# Thermal stability of an etching membrane

An exothermic etch warms a membrane, and an activated etch runs faster on a warmer membrane. This guide finds when that feedback settles at a steady temperature and how the answer scales. At each **Predict**, write down your answer before reading on.

## 1. The heat balance

A square silicon plate of area $A$ and thickness $d$ hangs by narrow tethers from a frame in XeF₂ vapour. The frame and the gas are at temperature $T_0$, and one face of the plate is etched. The results hold under four premises.

1. The plate has a single temperature $T=T_0+\Delta T$ and a heat capacity $C=cAd$, where $c$ is the heat capacity per volume.
2. The gas supply is fixed, and the face recedes at the speed $v=v_0\exp[E/(kT_0)-E/(kT)]$. Here $k$ is Boltzmann's constant, and the activation energy $E$ is positive unless stated otherwise. Each atom removed deposits a heat $q>0$ in the plate. With $n$ atoms per volume, the heating power at $T_0$ is $Q_0=qnAv_0$.
3. The heat loss is $G\,\Delta T$, with $G=2hA+s\kappa d$. Each face has a heat-transfer coefficient $h$. The tethers act as pure thermal conductors of thickness $d$ and conductivity $\kappa$, and $s$ is their total width divided by their length.
4. The thickness and all coefficients are held fixed while the temperature evolves.

Conservation of energy gives

$$C\frac{d\Delta T}{dt}=Q_0\exp\left[\frac{E\,\Delta T}{kT_0(T_0+\Delta T)}\right]-G\,\Delta T .$$

## 2. Dimensional analysis

> **Predict.** How many dimensionless parameters control this equation? Is $T_0$ the natural unit of the rise?

The seven quantities $\Delta T$, $t$, $Q_0$, $G$, $C$, $T_0$ and $E/k$ contain three independent dimensions: power, temperature and time. Buckingham's theorem leaves four groups, two variables and two parameters.

The initial slope of the exponent sets the temperature scale, and the cooling sets the time scale:

$$T_*=\frac{kT_0^2}{E},\qquad t_c=\frac{C}{G}.$$

Choose the groups

$$\theta=\frac{\Delta T}{T_*},\qquad \tau=\frac{t}{t_c},\qquad \psi=\frac{Q_0E}{GkT_0^2},\qquad \varepsilon=\frac{kT_0}{E}.$$

Since $\Delta T/T_0=\varepsilon\theta$, the balance becomes

$$\frac{d\theta}{d\tau}=\psi\exp\left(\frac{\theta}{1+\varepsilon\theta}\right)-\theta .$$

The parameter $\psi$ is the rise without feedback, $Q_0/G$, in units of $T_*$. The heat capacity appears in neither parameter, so it sets the pace and has no effect on the steady states.

Sections 3 to 5 and 7 take the limit $\varepsilon\to0$ at fixed $\theta$. In this *exponential model* the heating is $Q_0\exp[E\,\Delta T/(kT_0^2)]$, and

$$\frac{d\theta}{d\tau}=\psi e^\theta-\theta .$$

## 3. The bound

> **Predict.** Heating grows exponentially with $\theta$ and cooling grows linearly. How many steady states can there be, and which are stable?

A steady state satisfies

$$\psi=\theta e^{-\theta}.$$

The right side has the derivative $(1-\theta)e^{-\theta}$. It rises from zero to a maximum $1/e$ at $\theta=1$ and then falls towards zero. There are thus two steady states for $\psi<1/e$, one for $\psi=1/e$ and none for larger $\psi$. A steady etching temperature exists if and only if

$$\boxed{\frac{Q_0E}{GkT_0^2}\le\frac1e}$$

To test stability, displace a steady state by a small amount $\delta$. To first order,

$$\frac{d\delta}{d\tau}=(\psi e^\theta-1)\,\delta=(\theta-1)\,\delta .$$

The lower state, with $\theta<1$, is stable and has the relaxation time $t_c/(1-\theta)$. A plate starting at $T_0$ climbs towards it. The upper state, with $\theta>1$, is unstable, and a plate pushed above it keeps heating. The stable rises therefore fill the range

$$\boxed{\Delta T<T_*=\frac{kT_0^2}{E}}$$

At $\psi=1/e$ the two states merge at $\Delta T=T_*$. This limiting state attracts from below and repels from above, because $e^{\theta-1}-\theta$ is positive on both sides.

Better cooling raises the permitted $Q_0$ and leaves the limiting rise unchanged. Since $v/v_0=e^\theta$, stable self-heating speeds up the etch by a factor less than $e$.

## 4. Below the bound

### Weak heating

> **Predict.** For $\psi\ll1$ the rise is $\theta\approx\psi$. What are the sign and order of the first correction?

Insert $\theta=\psi+a_2\psi^2+a_3\psi^3+\dots$ into $\theta=\psi e^\theta$. The second order gives $a_2=1$, and the third gives $a_3=a_2+1/2$. Hence

$$\theta=\psi+\psi^2+\tfrac32\psi^3+O(\psi^4).$$

The correction is positive because the first-order rise increases the heating by the fraction $\psi$. The relaxation time is $t_c[1+\psi+O(\psi^2)]$.

The unstable state obeys $\theta=\Lambda+\ln\theta$ with $\Lambda=\ln(1/\psi)$. One iteration gives $\theta\approx\Lambda+\ln\Lambda$ for large $\Lambda$. Weakening the heating thus raises the threshold for a dangerous temperature excursion logarithmically.

### Close to the bound

> **Predict.** Let $\eta=|1-e\psi|$ be the fractional distance from the bound. Does $\theta$ approach 1 linearly in $\eta$?

Put $\theta=1-u$. The steady condition becomes

$$\eta=1-(1-u)e^u=\tfrac12u^2+\tfrac13u^3+O(u^4).$$

The linear term vanishes because $\theta e^{-\theta}$ is at its maximum. Inverting the series for $u>0$ gives $u=\sqrt{2\eta}-\tfrac23\eta+O(\eta^{3/2})$, so

$$\theta=1-\sqrt{2\eta}+\tfrac23\eta+O(\eta^{3/2}),\qquad \frac{1}{1-\theta}=\frac{1}{\sqrt{2\eta}}+\frac13+O(\eta^{1/2}).$$

The approach follows a square root, and the relaxation time diverges.

Define the crossover between the two regimes as the point where feedback cancels half of the restoring rate. There $\theta=1/2$, the relaxation time is $2t_c$, and $\psi=1/(2\sqrt e)$, which is 0.303. This is 82.4% of the limiting value.

The heating parameter $\psi$ runs up to the bound $1/e$ in the plot, which shows the two steady rises of the exponential model approaching each other and merging at $\theta=1$. The three-term weak-heating series follows the stable state at small $\psi$ but misses its steep final climb. The square-root expansion, taken through the term $\tfrac23\eta$, is already the closer of the two approximations at the crossover and follows the stable state from there to the bound.

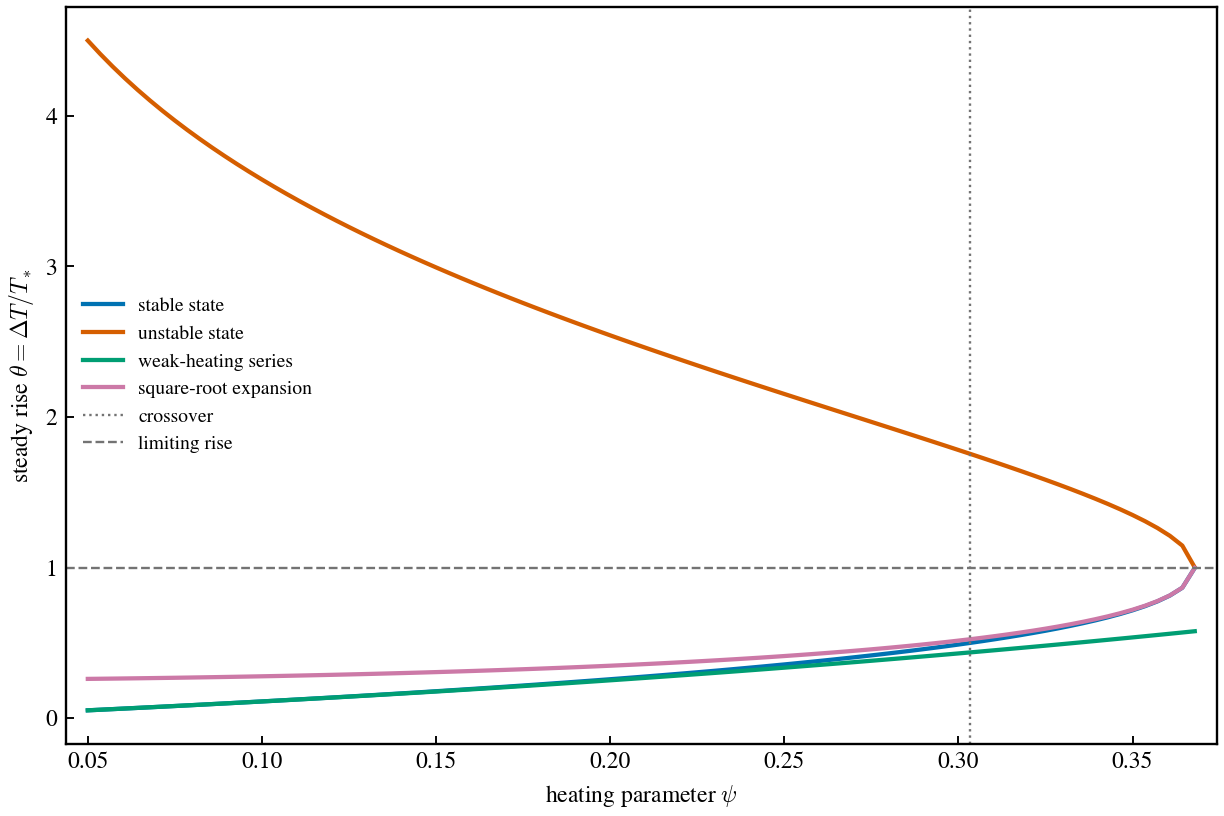

## 5. Above the bound

> **Predict.** For $\psi>1/e$, does $\theta$ diverge in a finite time? What happens to that time as $\psi$ falls towards $1/e$?

Separate the variables and start from $\theta=0$. Because $\theta e^{-\theta}/\psi\le1/(e\psi)<1$, the integrand expands in a convergent geometric series:

$$\tau_r=\int_0^\infty\frac{d\theta}{\psi e^\theta-\theta}=\sum_{m=1}^\infty\frac{1}{\psi^m}\int_0^\infty\theta^{m-1}e^{-m\theta}\,d\theta=\sum_{m=1}^\infty\frac{(m-1)!}{m^m\psi^m}.$$

The runaway time $\tau_r$ is finite. For strong heating,

$$\tau_r=\frac1\psi+\frac{1}{4\psi^2}+O(\psi^{-3}).$$

The leading term corresponds to the time $CT_*/Q_0$, which contains no $G$ and belongs to an insulated plate. Cooling first enters as a fractional delay $1/(4\psi)$.

Near the bound, write $\psi=(1+\eta)/e$, so that $\tau_r=\sum_m b_m(1+\eta)^{-m}$ with $b_m=(m-1)!\,e^m/m^m$. Stirling's formula gives $b_m=\sqrt{2\pi/m}+O(m^{-3/2})$. For the leading part, use the polylogarithm expansion

$$\sum_{m=1}^\infty\frac{e^{-m\sigma}}{\sqrt m}=\sqrt{\frac\pi\sigma}+\zeta(\tfrac12)+O(\sigma),$$

valid for $\sigma\to0^+$, where $\zeta$ is Riemann's zeta function and $\sigma=\ln(1+\eta)$. The remaining part converges at $\eta=0$. Up to terms that vanish with $\eta$,

$$\tau_r=\pi\sqrt{\frac2\eta}+B,\qquad B=\sqrt{2\pi}\,\zeta(\tfrac12)+\sum_{m=1}^\infty\left(b_m-\sqrt{\frac{2\pi}{m}}\right).$$

The constant $B$ is −3.11. The long delay arises near $\theta=1$, where the net heating has dropped to $\eta$.

Define the crossover between slow and fast runaway by $\tau_r=1$, one cooling time. Solving this condition gives a $\psi$ of 1.26.

## 6. The second parameter

> **Predict.** Restore the full Arrhenius law, $\varepsilon>0$. Does the bound move up or down? Does it survive at every $\varepsilon$?

The steady states now satisfy

$$\psi=\theta\exp\left(-\frac{\theta}{1+\varepsilon\theta}\right),\qquad \frac{d\ln\psi}{d\ln\theta}=1-\frac{\theta}{(1+\varepsilon\theta)^2}.$$

Linearising the balance gives a decay rate equal to this logarithmic slope, so a state is stable where $\psi$ increases with $\theta$ at nonzero slope. At a turning point, $y=1+\varepsilon\theta$ obeys $\theta=y^2$ and hence $y=1+\varepsilon y^2$. The smaller root marks the end of the cool branch:

$$y=\frac{2}{1+\sqrt{1-4\varepsilon}},\qquad \theta_c=y^2,\qquad \psi_c=y^2e^{-y}.$$

**Small $\varepsilon$.** Iteration gives $y=1+\varepsilon+2\varepsilon^2+\dots$, and so

$$\theta_c=1+2\varepsilon+5\varepsilon^2+\dots,\qquad \psi_c=\frac1e\left(1+\varepsilon+\tfrac32\varepsilon^2+\dots\right).$$

The limit $\psi_c$ moves up because the Arrhenius heating lies below its exponential approximation. The rise $\theta_c$ moves up because the slope of the exponent, $1/(1+\varepsilon\theta)^2$, is below 1, and at a turning point this slope equals $1/\theta$. The Arrhenius heating also saturates at $Q_0e^{1/\varepsilon}$, so cooling overtakes it at a high enough temperature. For $0<\varepsilon<1/4$, exceeding $\psi_c$ therefore means a jump to a hot steady branch in place of a divergence.

**Crossover.** The term $\theta/(1+\varepsilon\theta)^2$ has its maximum $1/(4\varepsilon)$ at $\theta=1/\varepsilon$. The two turning points thus merge at $\varepsilon=1/4$, or $E=4kT_0$. For smaller activation energies there is one stable state at every $\psi$, and no jump.

**Large $\varepsilon$.** Use $x=\Delta T/T_0$ and $r=Q_0/(GT_0)$. The steady condition reads $x=r\exp[x/(\varepsilon(1+x))]$, and one iteration at fixed $r$ gives

$$\Delta T=\frac{Q_0}{G}\left[1+\frac{r}{\varepsilon(1+r)}+O(\varepsilon^{-2})\right].$$

For $E\le0$ the heating does not increase with temperature. The net heating then falls monotonically from $Q_0$ through zero, which gives a single stable state.

## 7. Scaling with size

> **Predict.** In the exponential model, is there an etch speed that is stable for any area and thickness?

Insert $Q_0=qnAv_0$ and $G=2hA+s\kappa d$ into the bound:

$$v_0\le v_\infty\left(1+\frac{d}{d_\times}\right),\qquad v_\infty=\frac{2hT_*}{e\,qn},\qquad d_\times=\frac{2hA}{s\kappa}.$$

Any speed up to $v_\infty$ is stable at every size. The crossover thickness $d_\times$ is the one at which gas and tethers carry equal heat.

- For $d\ll d_\times$ the gas dominates. Heating and cooling both scale with area, and the limiting speed is $v_\infty$ with the fractional correction $d/d_\times$.
- For $d\gg d_\times$ the tethers dominate. The limiting speed is $s\kappa dT_*/(e\,qnA)$, proportional to $d/A$, with the fractional correction $d_\times/d$.

For $v_0>v_\infty$, a steady state requires a thickness of at least

$$d_c=d_\times\left(\frac{v_0}{v_\infty}-1\right).$$

The fraction of the thickness removed in one cooling time at speed $v_0$ is

$$\mu=\frac{v_0t_c}{d}=\psi\,\frac{cT_*}{qn}.$$

The fixed thickness in premise 4 corresponds to the limit $\mu\to0$ at fixed $\tau$.

## 8. Numbers for a membrane in XeF₂

Take a plate of side 0.5 mm at 300 K. For $\kappa$ use 130 W/(m K), the compiled value for bulk silicon listed by the Ioffe Institute with no stated temperature. The parameters below are assumed, so the results belong to this model membrane. We first use the exponential model.

| Assumed parameter | Value |
|---|---|
| Activation energy $E$ | 0.3 eV |
| Heat per atom $q$ | 10 eV |
| Atom density $n$ | 5.0 × 10²⁸ m⁻³ |
| Etch speed $v_0$ | 20 nm/s |
| Heat-transfer coefficient $h$ | 20 W/(m² K) |
| Tether ratio $s$ | 0.1 |
| Heat capacity per volume $c$ | 1.6 × 10⁶ J/(m³ K) |

The limiting rise $T_*$ is 25.9 K, and the power $Q_0$ is 0.401 mW. The speed $v_\infty$ is 4.75 nm/s, below the assumed $v_0$, so there is a critical thickness. The crossover $d_\times$ is 0.769 µm and $d_c$ is 2.47 µm, on the side where the tethers dominate. The ratio $\mu/\psi$ is 5.2 × 10⁻⁴.

> **Predict.** Halve the thickness from 10 µm to 5 µm, and again to 2.5 µm. Which step adds more to the temperature?

| $d$ (µm) | $\psi$ | $\Delta T$ (K) | $t_c$ (ms) | Relaxation time (ms) |
|---|---|---|---|---|
| 10 | 0.111 | 3.24 | 28.6 | 32.7 |
| 5 | 0.207 | 7.00 | 26.7 | 36.6 |
| 2.5 | 0.365 | 22.5 | 23.5 | 183 |

The second step adds more. It passes the crossover $\theta=1/2$, which lies at a thickness of 3.16 µm. For the first row, the three-term weak-heating series gives a rise of 3.23 K. For the last row, $\eta$ is 0.0090, and the square-root expansion gives 22.5 K.

At 2 µm, $\psi$ is 0.430, above $1/e$. The runaway integral gives a time of 176 ms, and the two-term form $\pi\sqrt{2/\eta}+B$ gives 170 ms.

> **Predict.** Does the full Arrhenius law give this thinnest plate a cool steady state?

Here $\varepsilon$ is 0.0862. It is below $1/4$, since $E$ exceeds the crossover energy $4kT_0$ of 0.103 eV, so the cool branch has an end. The limit $\psi_c$ moves from 0.368 to 0.405, compared with 0.400 from the first-order correction. The limiting rise becomes 31.6 K.

Setting $G=Q_0/(\psi_cT_*)$ lowers the critical thickness to 2.18 µm. The plate of thickness 2 µm is thinner than this, so it has no cool steady state under either heating law.